# Office hours: how large must the islands be before a wafer has no pinholes?

**Student:** My TiN electrode grows on SiO2 from separate nuclei. Once 99.99 percent of the surface is covered, I would call the film closed. Why ask about the size of the wafer?

**Lecturer:** Because the covered fraction alone does not fix the mean number of holes, which also depends on the nucleus density and the tested area. Let us count the holes, from these premises:

1. The nuclei form a Poisson process in the plane, with mean density $N$. They are all present at the start, and none are added later.
2. Every nucleus grows into an island whose footprint is a closed disc of radius $R$, the same for all. Discs may overlap.
3. A hole is a connected piece of uncovered surface. It belongs to the area that contains its last point to be covered.
4. The nucleated surface extends beyond the tested area $A$ by at least $R$.

The natural variable is the mean number of nuclei within $R$ of a given point,

$$a=\pi N R^2 .$$

A point is bare when that number is zero, so the bare fraction is $e^{-a}$.

**Student:** Then the number of holes is the bare area divided by the size of a hole.

**Lecturer:** That needs the mean size of a hole, which you don't have yet. We can count without it. Let $D(x)$ be the distance from point $x$ to the nearest nucleus. The bare region is where $D>R$. Start with $R$ so large that everything is covered, then shrink the discs and record each change in the bare region.

To keep the bookkeeping finite, use a periodic square of side $B$, and let $B\to\infty$ at fixed $R$ at the end.

## Which events change the holes?

**Student:** Infinitely many things could happen while the discs shrink.

**Lecturer:** With probability one there are two kinds of event that matter, and they occur one at a time.

**A hole is born.** Three discs meet at a point that lies inside the triangle of their centres, with no nucleus nearer. Any step from that point brings you closer to at least one of the three centres, so $D$ has a local maximum there. Shrinking $R$ past this value opens a new hole.

**A neck opens.** Two discs touch at the midpoint between their centres, with no nucleus nearer to that midpoint. Just before, their overlap separated bare surface on its two sides. Just after, a bare passage connects the two sides.

**Student:** And three discs meeting outside their triangle?

**Lecturer:** Then all three centres lie on one side of a line through the meeting point. Stepping away from that line, on the other side, increases all three distances at first order. The edge of the bare region shifts smoothly there, and no piece appears or merges.

Let $M$ be the mean number of births per area at radii above $R$, and $S$ the mean number of necks per area at radii above $R$. A neck does one of two things:

- it joins two different holes, which lowers the number of holes by one;
- it joins a hole to itself, which leaves the number unchanged.

If $s$ is the density of self-joins, the density of holes $h$ obeys

$$h=M-(S-s)=M-S+s. \tag{1}$$

## Counting the necks

**Student:** Start with the easier one, $S$.

**Lecturer:** The expected number of pairs of nuclei in area elements $d^2x_1$ and $d^2x_2$ is $N^2d^2x_1d^2x_2$, and the remaining nuclei are still Poisson with density $N$. This is the Mecke formula for a Poisson process. Each unordered pair is counted twice, hence a factor $1/2$.

A pair at separation $d$ makes a neck at radius $d/2$ if the disc of radius $d/2$ about its midpoint holds no other nucleus. That has probability $e^{-\pi N d^2/4}$. Per unit area,

$$S=\frac{N^2}{2}\int_{2R}^{\infty}2\pi d\,e^{-\pi N d^2/4}\,\mathrm{d}d
=2N e^{-a}. \tag{2}$$

The integral follows because $-\frac{4}{N}e^{-\pi N d^2/4}$ is an antiderivative of $2\pi d\,e^{-\pi N d^2/4}$.

## Counting the births

**Student:** For three nuclei you need six coordinates. How do you pick out the triangles that contain their meeting point?

**Lecturer:** Use the meeting point itself as a coordinate. Write

$$x_i=z+r\,(\cos\varphi_i,\sin\varphi_i),\qquad i=1,2,3,$$

where $z$ is the centre of the circle through the three nuclei and $r$ is its radius. For each nucleus, resolve a small displacement along the radial unit vector $u_i$ and the tangential unit vector $t_i$:

$$u_i\cdot dx_i=u_i\cdot dz+dr,\qquad t_i\cdot dx_i=t_i\cdot dz+r\,d\varphi_i .$$

The angle $\varphi_i$ enters the $i$th tangential equation alone, with coefficient $r$. The three tangential equations therefore contribute $r^3$ to the determinant. What remains is the determinant of the three rows $(\cos\varphi_i,\sin\varphi_i,1)$. Hence

$$d^2x_1d^2x_2d^2x_3=r^3\,w\;d^2z\,dr\,d\varphi_1d\varphi_2d\varphi_3,$$

$$w=\left|\sin(\varphi_2-\varphi_1)+\sin(\varphi_3-\varphi_2)+\sin(\varphi_1-\varphi_3)\right| .$$

**Student:** And the condition on the triangle?

**Lecturer:** Let $\alpha,\beta,\gamma$ be the arcs between neighbouring nuclei on the circle, with $\alpha+\beta+\gamma=2\pi$. The centre lies inside the triangle when every arc is less than $\pi$. Then $w=\sin\alpha+\sin\beta+\sin\gamma$, with every term positive.

The first angle ranges over $2\pi$, and there are two cyclic orders of the labels. This gives a factor $4\pi$. For fixed $\alpha$, the conditions $\beta<\pi$ and $\gamma<\pi$ leave $\pi-\alpha<\beta<\pi$, an interval of length $\alpha$. The three sine terms contribute equally by symmetry, so

$$\int w\,d\varphi_1d\varphi_2d\varphi_3
=4\pi\cdot 3\int_0^\pi \alpha\sin\alpha\,d\alpha=12\pi^2 .$$

The circle must contain no other nucleus, which has probability $e^{-\pi N r^2}$. With $1/3!$ for the labels, the Mecke formula gives

$$M=\frac{N^3}{6}\,12\pi^2\int_R^\infty r^3e^{-\pi N r^2}\,dr .$$

Substitute $v=\pi N r^2$, so that $r^3dr=v\,dv/(2\pi^2N^2)$:

$$M=N\int_a^\infty v e^{-v}\,dv=N(1+a)e^{-a}. \tag{3}$$

Subtracting (2) from (3),

$$M-S=N(a-1)e^{-a}. \tag{4}$$

## What about the self-joins?

**Student:** You still owe me $s$. You can't just drop it because it is inconvenient.

**Lecturer:** Agreed, so let us bound it. When a hole joins itself, a closed bare path runs through the new neck. In the plane this path encloses a piece of film and cuts it off from the rest. A neck between two different holes cuts nothing off, because the film still runs round the edge of either hole from one side of the neck to the other.

On the periodic square, a bare path can also run right round the square. At most two self-joins can add independent paths of this kind without cutting the film. Their contribution per area is at most $2/B^2$, which vanishes as $B\to\infty$. So $s$ equals the density $c$ of separate film clusters in this limit.

**Student:** And how many clusters are there?

**Lecturer:** Take a cluster that does not run round the square, and look at its lowest nucleus. Any nucleus within $2R$ of it has an overlapping disc, so it belongs to the same cluster. It therefore can't lie lower. The lower half-disc of radius $2R$ must be empty. Its area is $2\pi R^2$, so the probability is $e^{-2a}$. Each such cluster has one lowest nucleus, which gives a density of at most $Ne^{-2a}$.

A cluster that does run round the square needs at least $B/(2R)$ nuclei, since neighbouring centres in its chain are at most $2R$ apart. The mean density of such clusters is at most $2RN/B$, which also vanishes as $B\to\infty$. Combining this with (1) and (4),

$$\boxed{\,N(a-1)e^{-a}\;\le\; h\;\le\; N(a-1)e^{-a}+Ne^{-2a}\,} \tag{5}$$

For $a>1$, the relative excess over the lower bound is at most $e^{-a}/(a-1)$. This tends to zero as $a$ grows, so the late-stage hole density is

$$h\simeq N(\pi N R^2-1)e^{-\pi N R^2}.$$

**Student:** For $a<1$ your lower bound is negative. A negative number of holes?

**Lecturer:** The bound is true there but gives no information. The quantity in (4) is the density of holes minus the density of film clusters. As $R\to0$ it tends to $-N$: there are $N$ separate islands per area, and the bare surface around them is one connected region, whose density vanishes as $B\to\infty$. This checks the sign and the prefactor.

## From a density to a closure radius

**Student:** Fine. But an average is not a closed wafer. What do you call closure?

**Lecturer:** Choose an allowed mean number of holes $m$ in the tested area, with $0<m\le1$. I define the closure radius $R_c$ by the late-stage formula:

$$NA(a_c-1)e^{-a_c}=m,\qquad R_c=\sqrt{\frac{a_c}{\pi N}} . \tag{6}$$

By (5), the true mean number of holes is at most

$$m+NAe^{-2a_c}=m+\frac{m^2}{NA(a_c-1)^2}. \tag{7}$$

Markov's inequality says that the probability of at least one hole is no larger than the mean number. A small $m$ therefore guarantees a small probability of failure. The choice $m=1$ marks the radius at which the mean number of holes comes down to about one.

**Student:** Equation (6) has $a_c$ inside and outside the exponential. How do you solve it?

**Lecturer:** Take logarithms and set $\Lambda=\ln(NA/m)$:

$$a_c-\ln(a_c-1)=\Lambda. \tag{8}$$

The left side has derivative $(a_c-2)/(a_c-1)$. It falls for $1<a_c<2$, reaches its minimum value 2 at $a_c=2$, and then rises without bound. For $\Lambda>2$ there is therefore one root above 2. That is the late-stage root, because $(a-1)e^{-a}$ decreases for $a>2$.

As $\Lambda\to\infty$, this root also tends to infinity. Dividing (8) by $a_c$ gives $\Lambda/a_c\to1$, hence $(a_c-1)/\Lambda\to1$. Now write (8) as

$$a_c=\Lambda+\ln\Lambda+\ln\frac{a_c-1}{\Lambda}.$$

The last term tends to zero. For $m=1$ this becomes

$$\boxed{\,\pi N R_c^2=\ln(NA)+\ln\ln(NA)+o(1)\,} \tag{9}$$

where $o(1)$ denotes a term that vanishes as $NA\to\infty$.

**Student:** So a larger wafer does need a thicker film. By how much?

**Lecturer:** Differentiate (8) at fixed $N$ and $m$:

$$\frac{da_c}{d\ln A}=\frac{a_c-1}{a_c-2}.$$

Since $R_c\propto\sqrt{a_c}$,

$$\frac{d\ln R_c}{d\ln A}=\frac{a_c-1}{2a_c(a_c-2)}. \tag{10}$$

For large $a_c$ this approaches $1/(2a_c)$. The required radius grows with area, but its logarithmic slope tends to zero.

## The TiN electrode on a whole wafer

**Student:** Put numbers in. My wafer has a diameter of 300 mm, and I exclude 3 mm at the edge.

**Lecturer:** The tested disc has an area of 679 cm². For a model TiN electrode on SiO2, I take an assumed nucleus density of 1 × 10¹³ cm⁻². The islands are assumed to be hemispheres whose radius increases by an assumed 0.05 nm per cycle, starting from zero. The height above a nucleus is then $R$, which I use as the film thickness. The number of cycles to closure is $R_c$ divided by the growth per cycle.

First, your criterion. A bare fraction of 0.01 percent means $a=-\ln(\text{bare fraction})=$ 9.21. The lower bound in (5) then gives at least 5.57 × 10¹² holes in the tested disc.

**Student:** That is not a closed electrode. And the closure radius?

**Lecturer:** Here is the root of (8) for $m=1$ and three tested areas:

| Tested area | $a_c$ from (8) | $\ln(NA)+\ln\ln(NA)$ | $R_c$ (nm) | Cycles |
|---|---:|---:|---:|---:|
| Square with a side of 1000 nm | 14.1 | 14.0 | 6.70 | 134 |
| 1 cm² | 33.4 | 33.3 | 10.3 | 206 |
| Wafer inside the edge exclusion | 40.1 | 40.1 | 11.3 | 226 |

From the small square to the wafer, the area increases by a factor of 6.79 × 10¹⁰, while the closure thickness increases by a factor of 1.69. At the wafer's closure point, the slope (10) is 0.0128.

**Student:** I don't want one hole on average. I want a failure probability of at most about 1 percent.

**Lecturer:** Set $m=$ 0.01 in (8). For the wafer, $a_c$ becomes 44.8 and the closure thickness becomes 11.9 nm, or 239 cycles. By (7), the probability of any hole in the tested disc is at most 0.01 plus a correction of 7.66 × 10⁻²⁴. In this model, that thickness meets your requirement over the whole tested disc.

The closure thickness $R_c$ from (8) is plotted against the tested area $A$ for $m=1$ and $m=$ 0.01, with the nucleus density fixed at 1 × 10¹³ cm⁻²; the vertical line marks the wafer inside its edge exclusion. Both curves rise only slowly over many powers of ten in area. The extra thickness needed for the smaller $m$ shrinks as the area grows.

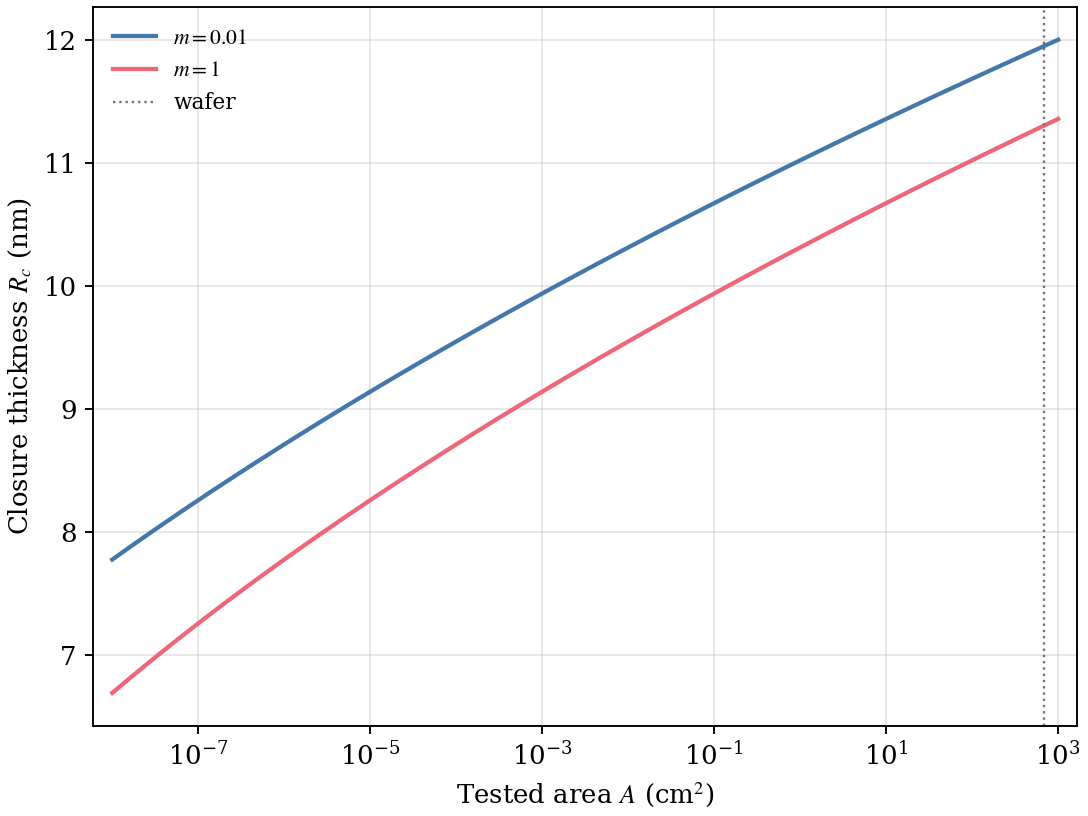

